Dear colleague,

This letter compares the excess electrons and excess holes in a long n-type base under low injection. To leading order in (LD/Lp)², their difference as a fraction of the hole excess is

(δn − δp)/δp = (1 − 1/b)(LD/Lp)², LD² = εkT/(q²Nd). (1)

Here b = μn/μp is the mobility ratio, Lp the hole diffusion length and LD the Debye length of the doped base. I derive this from the neutral-region field first, and then solve a model with two spatial modes that gives the fraction in closed form.

Conventions and premises. The x axis starts at the depletion edge and points into the base. Field E and current density J count as positive along +x, and q is positive. The donors are uniform and fully ionised, the carriers are nondegenerate and obey the Einstein relation, and the state is steady. Holes recombine at the rate δp/τp, so Lp² = Dpτp. The equilibrium hole density is set to zero. The excess at the edge, P = δp(0), is small against Nd, and J is of first order in P. Products of small quantities, such as δp·E, are dropped. A prime means d/dx.

The currents are then

Jn = qμnNd E + qDn δn′, Jp = −qDp δp′, J = Jn + Jp = constant. (2)

The neutral-region estimate. Put δn′ = δp′ in (2) and solve for the field:

E = J/(qμnNd) − (kT/q)(1 − 1/b) δp′/Nd. (3)

Poisson's equation, εE′ = q(δp − δn), turns the slope of this field into a charge:

δn − δp = −(ε/q)E′ = LD²(1 − 1/b) δp″.

The hole equation Dp δp″ = δp/τp gives δp″ = δp/Lp², and (1) follows. The factor 1 − 1/b has a simple origin. Electrons and holes diffuse in the same direction, so their diffusion currents oppose each other. For b = 1 they cancel, and the field has no slope. For b > 1 the electrons diffuse faster, the field holds them back, and its slope requires a negative charge.

With the dielectric relaxation time τd = ε/(qμnNd), the same fraction reads (b − 1)τd/τp.

The two-mode model. Now keep δn and δp separate. Write s = δn − δp, differentiate the total current in (2), and replace E′ by Poisson's equation. Two coupled equations remain:

δp″ = δp/Lp²
s″ = −(1 − 1/b) δp/Lp² + s/LD²

They say that the second derivative of the pair (δp, s) is a 2 × 2 matrix times the pair:

first row: 1/Lp², 0
second row: −(1 − 1/b)/Lp², 1/LD²

The eigenvalues are 1/Lp² and 1/LD². In a long base the decaying solutions are therefore exp(−x/Lp) and exp(−x/LD). I take LD < Lp. The fast mode contains no holes. The slow mode has the fixed composition s = ρδp, and the second row gives

ρ(1/LD² − 1/Lp²) = (1 − 1/b)/Lp²,

ρ = (1 − 1/b) r/(1 − r), r = (LD/Lp)². (4)

This is the closed form to set beside (1). The leading expression equals ρ(1 − r), so it falls short of ρ by the fraction r, and the two agree as r goes to zero.

One boundary condition remains. As a premise of the model, let the charge vanish at the depletion edge, s(0) = 0. Then

δp = P exp(−x/Lp), s = ρP[exp(−x/Lp) − exp(−x/LD)], (5)

s/δp = ρ{1 − exp[−x(1/LD − 1/Lp)]}.

Another value of s(0) changes the amplitude of the fast mode and leaves ρ as it is.

Numbers for n-GaN. Take Lp = 0.2 μm, T = 300 K and current along the c axis. The static dielectric constant parallel to c is 10.4 (300 K, listed by the Ioffe Institute). I assume a mobility ratio b = 20, a donor density Nd = 10¹⁷ cm⁻³ and an edge excess P = 10¹⁴ cm⁻³, so the results belong to this model base. The thermal voltage is kT/q = 25.9 mV, and LD = 12.2 nm. Then

r = 0.00371,
leading expression (1): 0.3529 %,
closed form (4): 0.3542 %.

At x = 100 nm the ratio s/δp lies below ρ by 0.045 % of ρ. The excess s in (5) peaks where its two exponentials have equal slopes, at

x = ln(Lp/LD)/(1/LD − 1/Lp) = 36.3 nm,

with the value s = 2.77 × 10¹¹ cm⁻³. The net charge density there is −qs.

To see the two expressions separate, assume lower donor densities and keep Lp and b fixed. The ratios do not depend on P as long as P is small against Nd.

Nd = 10¹⁶ cm⁻³: LD = 38.5 nm, leading 3.53 %, closed form 3.66 %.
Nd = 10¹⁵ cm⁻³: LD = 122 nm, leading 35.3 %, closed form 56.1 %.

In the last case the leading expression misses 37.1 % of the closed form, which is r again.

How far down in donor density can the leading expression (1) stand in for the closed form (4)? The plot shows both fractions against Nd, with Lp = 0.2 μm, b = 20, T = 300 K and the dielectric constant 10.4 held fixed. The curves nearly coincide from the highest densities down to about Nd = 10¹⁶ cm⁻³, and below that the closed form climbs increasingly far above the straight line of (1).

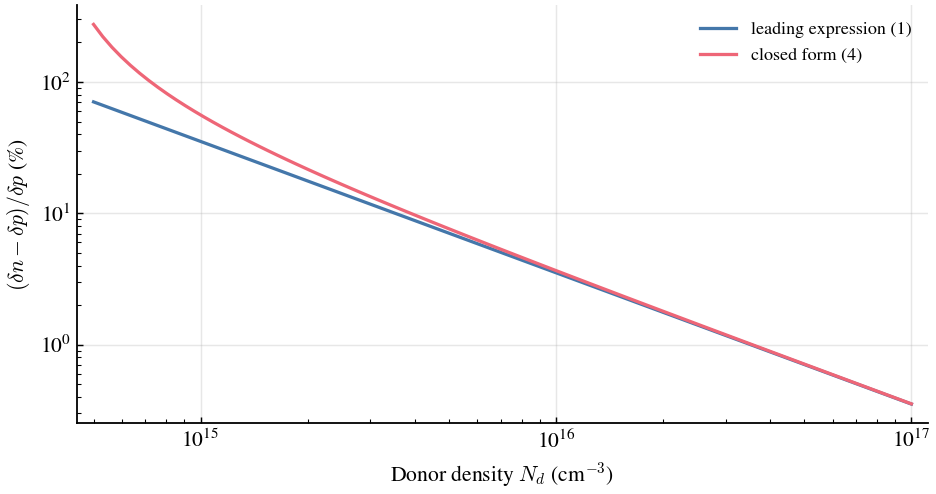

What this means for the hole profile. The first row of the matrix does not contain s. To first order in P, the charge therefore leaves the minority-carrier diffusion equation unchanged, whatever the value of LD/Lp. The correction to that equation comes from the dropped hole drift, −μp(δp·E)′. Suppose that holes carry the whole current at the depletion edge, so J = qDpP/Lp. With the field (3), the drift term divided by the recombination term δp/τp is

(P/Nd)[1/b + 2(1 − 1/b) exp(−x/Lp)].

At the edge this is (2 − 1/b)P/Nd, or 0.195 % for the assumed Nd = 10¹⁷ cm⁻³ and P. It vanishes with the injection level, while the neutrality error ρ stays. Two separate ratios thus control the two approximations: (LD/Lp)² controls δn ≈ δp, and P/Nd controls the neglect of hole drift.